Finite subgroups of SO(3)

Problem. Determine all finite groups of proper rotations about a point, and apply the result to the rotation axes of CH₄.

Premises and conventions

SO(3) is the group of real 3 × 3 matrices g with gᵀg = E and det g = 1, where E is the unit matrix. The matrices move points in a fixed right-handed frame. Reflections and other operations of determinant −1 are excluded. Two subgroups G and G′ count as the same if they are conjugate, G′ = rGr⁻¹ with r in SO(3), that is, if one is a reoriented copy of the other.

Let G be a finite subgroup with N elements. For N = 1 it is the trivial group C₁; from here on N ≥ 2. We use the orbit–stabiliser theorem: when a finite group acts on a set, the size of the orbit of a point, multiplied by the order of the subgroup fixing that point (its stabiliser), equals the order of the group.

Step 1. Each rotation other than E has two poles

For g in SO(3),

det(g − E) = det[g(E − gᵀ)] = det(E − g) = −det(g − E),

where the last sign arises because the dimension is odd. Hence det(g − E) = 0, and g fixes a unit vector p. On the plane perpendicular to p, g is orthogonal with determinant 1, so it is a rotation through an angle θ. The eigenvalues of g are 1 and exp(±iθ).

If g ≠ E, the plane rotation fixes no nonzero vector. The fixed points of g on the unit sphere are then p and −p, called its poles. The poles of G are those of its N − 1 elements other than E, and they form a finite set.

Step 2. The poles fall into orbits

The stabiliser of a pole p consists of rotations about p. Let θ₀ be the smallest positive angle among them. Write any angle of the stabiliser as jθ₀ + δ, with j an integer and 0 ≤ δ < θ₀. The rotation through δ also belongs to the stabiliser, so δ = 0. The same argument applied to the angle 2π gives θ₀ = 2π/n with n an integer. The stabiliser is therefore cyclic of order n ≥ 2. We call n the order of the pole, and its axis a Cₙ axis.

If g fixes p and h belongs to G, then hgh⁻¹ fixes hp. Thus G permutes its poles, and poles in one orbit have conjugate stabilisers and equal orders. Let there be k orbits, with orders n₁ ≤ n₂ ≤ … ≤ nₖ. By the orbit–stabiliser theorem, orbit i contains N/nᵢ poles. In particular nᵢ divides N.

Step 3. Count in two ways

Count the pairs (g, p) in which g ≠ E belongs to G and p is a pole of g. Each of the N − 1 rotations has two poles. Each of the N/nᵢ poles of orbit i is fixed by nᵢ − 1 rotations other than E. Therefore

2(N − 1) = Σᵢ (N/nᵢ)(nᵢ − 1).   (1)

Division by N gives

2(1 − 1/N) = Σᵢ (1 − 1/nᵢ).   (2)

Step 4. Solve the counting equation

The left side of (2) is at least 1 and less than 2. Each term on the right is at least 1/2 and less than 1. One term is too little and four or more are too much, so k = 2 or k = 3.

For k = 2, equation (1) becomes N/n₁ + N/n₂ = 2. Both terms are positive integers, so both equal 1. The orders are (n, n), with N = n.

For k = 3, equation (2) becomes

1/n₁ + 1/n₂ + 1/n₃ = 1 + 2/N.   (3)

The sum on the left must exceed 1. If n₁ ≥ 3 it is at most 1, so n₁ = 2. If then n₂ ≥ 4 it is at most 1/2 + 1/4 + 1/4 = 1, so n₂ is 2 or 3.

• For n₂ = 2, equation (3) gives 1/n₃ = 2/N. The orders are (2, 2, n), with N = 2n and any n ≥ 2.

• For n₂ = 3, it gives 1/n₃ = 1/6 + 2/N, or N = 12n₃/(6 − n₃). Since N is positive, n₃ is 3, 4 or 5, with N = 12, 24 or 60.

Step 5. Each solution allows at most one group

Orders (n, n). The stabiliser of a pole has N elements and is the whole of G. So G is the cyclic group Cₙ of rotations through multiples of 2π/n about one axis.

Orders (2, 2, n). The third orbit has two poles. The stabiliser of one of them, p, must fix the other, which is therefore −p. This stabiliser is generated by the rotation c through 2π/n. The remaining n elements send p to −p. Each has an eigenvalue −1 and is thus a half-turn about an axis perpendicular to p.

Let s be one of these half-turns, and measure the azimuth ψ about p from its axis. The n half-turns are cʲs with j = 0, …, n − 1. The element cʲs sends ψ to 2πj/n − ψ, so its axis lies at ψ = πj/n. This is the dihedral group Dₙ.

For the remaining cases (2, 3, m), let X be an orbit of poles of order m, and take p in X. The stabiliser of p carries any point q other than ±p around a regular m-gon, which we call a ring, at height z = p·q with |z| < 1. Two points of a ring whose azimuths differ by ψ have the scalar product

f(ψ) = z² + (1 − z²) cos ψ.

Since f(ψ) − z = (1 − z)[(1 + z) cos ψ − z], the condition f(2π/m) = z is equivalent to

z = cos(2π/m)/[1 − cos(2π/m)].   (4)

Orders (2, 3, 3). X has 4 points. At least one of the three points other than p lies off the axis, so the three form a ring. This holds for each p in X, so every three points of X form an equilateral triangle, and X is a regular tetrahedron. All scalar products between distinct vertices are equal, and (4) gives z = −1/3.

Orders (2, 3, 4). X has 6 points. The poles p and −p have the same order, and there is a single orbit of order 4, so X contains the antipode of each of its points. The four points other than ±p form a ring that contains its own antipodes, so z = 0. X is a regular octahedron.

Orders (2, 3, 5). X has 12 points and, by the same argument, contains their antipodes. The ten points other than ±p form two rings. Antipodes differ in azimuth by π, which is not a multiple of 2π/5, so each ring is the antipodal image of the other. Let their heights be z and −z, with z ≥ 0.

The scalar products of p with the other points of X are z, −z and −1. Because G preserves scalar products and can carry any point of X to p, these are the possible values for any two distinct points. Within the upper ring, f(2π/5) > f(4π/5) > −1, which forces f(2π/5) = z. Equation (4), with cos(2π/5) = (√5 − 1)/4, gives z = 1/√5. The two poles and the two staggered pentagons form a regular icosahedron.

The scalar product f(2π/m) of two neighbours in a ring is compared with the scalar product z of a ring point with the pole p, as functions of the ring height for m = 3, 4 and 5. Apart from z = 1, where the ring shrinks to p, each parabola meets the straight line only once, at the height (4) for which p and two neighbours form an equilateral triangle. The crossings lie at z = −1/3 for the tetrahedron, z = 0 for the octahedron and z = 1/√5 = 0.447 for the icosahedron.

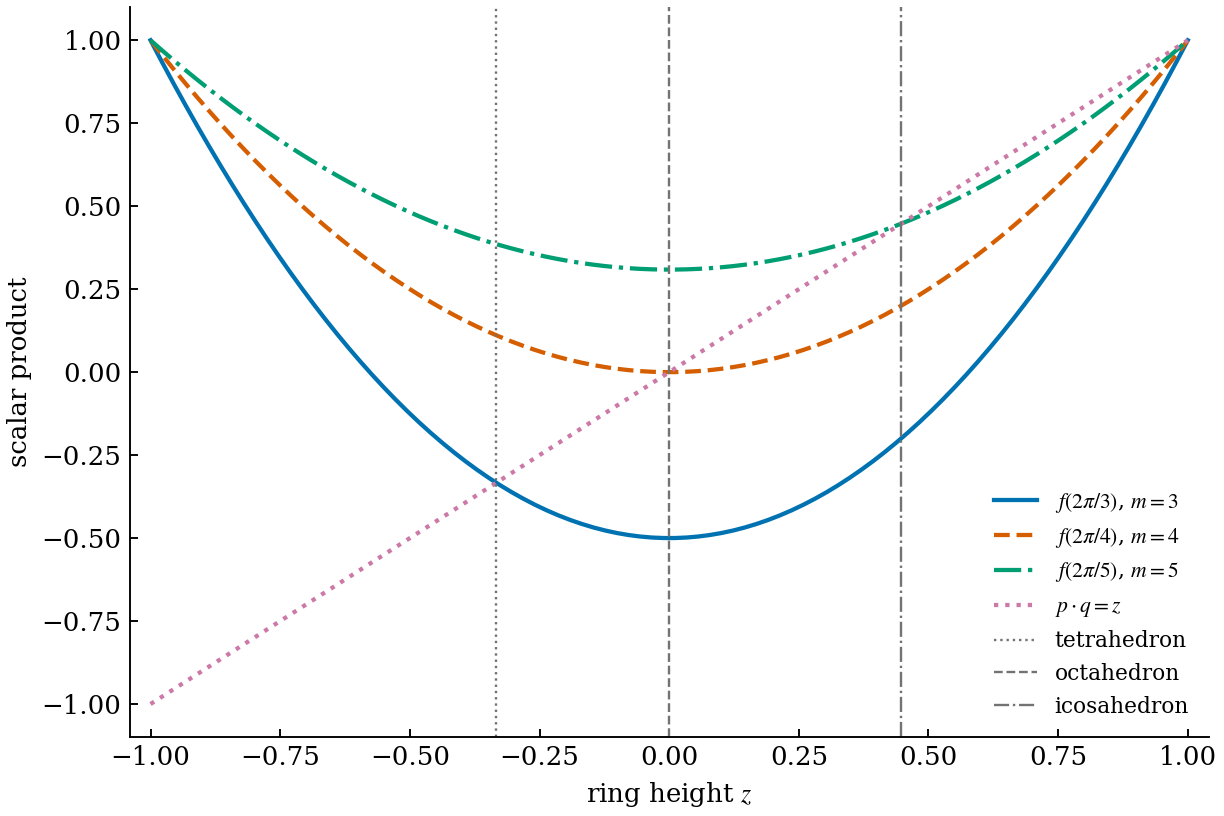

In all three cases X is determined by p and the azimuth of one ring point, and any two such choices are related by a rotation. Let H be the group of all rotations that map X onto itself. An element of H that fixes p is determined by the image of one ring point, so there are at most m such elements. Hence H has at most (N/m)m = N elements. Since H contains G, it equals G. The three groups are called T, O and I.

Step 6. Each solution occurs

The rotation c generates Cₙ. Since s² = E and scs = c⁻¹, the 2n rotations cʲ and cʲs form the group Dₙ.

The four diagonal matrices with entries ±1 and determinant 1, multiplied by the three cyclic permutations of the coordinates, form a group of order 12. It permutes the tetrahedron

v₁ = (1, 1, 1), v₂ = (1, −1, −1), v₃ = (−1, 1, −1), v₄ = (−1, −1, 1)   (5)

and has a C₃ axis through each vertex.

There are 6 × 8 = 48 matrices with a single nonzero entry, ±1, in each row and column. The 24 of determinant 1 form a group with C₄ axes along the three coordinate axes.

With τ = (1 + √5)/2, so that τ² = τ + 1, take the twelve points (0, ±1, ±τ), (±1, ±τ, 0), (±τ, 0, ±1). They form one orbit of the group of order 12 above. The five points

(0, −1, τ), (τ, 0, 1), (1, τ, 0), (−1, τ, 0), (−τ, 0, 1)

each have scalar product τ with (0, 1, τ), and also with their successor in this cyclic list. They therefore form a regular pentagon about (0, 1, τ). The other six points are the antipodes of these six. The rotation group of the set thus has a stabiliser of order 5, six C₅ axes and 12 × 5 = 60 elements.

Each of the last three groups has several axes of order above 2, whereas Cₙ and Dₙ have at most one. By their orders they are T, O and I.

Result

Up to conjugacy, the finite subgroups of SO(3) are C₁ and the following, with n ≥ 2.

| Group | Pole orders | N | Orbit sizes |
|---|---|---|---|
| Cₙ, cyclic | (n, n) | n | 1, 1 |
| Dₙ, dihedral | (2, 2, n) | 2n | n, n, 2 |
| T, tetrahedral | (2, 3, 3) | 12 | 6, 4, 4 |
| O, octahedral | (2, 3, 4) | 24 | 12, 8, 6 |
| I, icosahedral | (2, 3, 5) | 60 | 30, 20, 12 |

Conjugation preserves the pole orders, so no two entries are conjugate.

Numerical illustration: CH₄

Assume a model molecule with carbon at the origin and four identical hydrogen nuclei at equal distances along the directions (5). It has 3 C₂ axes, the coordinate axes, and 4 C₃ axes, the C–H bonds. A Cₙ axis contributes n − 1 rotations other than E, so

N = 1 + 3 × 1 + 4 × 2 = 12.

The groups of this order are C₁₂, D₆ and T. The four C₃ axes select T.

The axes carry 14 poles. The six ends of the C₂ axes form one orbit. The four bond directions form a second, and the four opposite directions, through the face centres of the tetrahedron, form a third. The left side of (1) is 2(N − 1) = 22, and the right side is 6 × 1 + 4 × 2 + 4 × 2 = 22. In the form (2),

2(1 − 1/N) = 1.8333 and 1/2 + 2/3 + 2/3 = 1.8333.

Equation (4) with m = 3 gives the H–C–H angle of the model, arccos(−1/3) = 109.47°, in agreement with v₁·v₂/3 = −1/3. Since v₁ + v₂ = (2, 0, 0), the C₂ axis along x bisects this angle. Each C₂ axis meets each C₃ axis at arccos(1/√3) = 54.74°.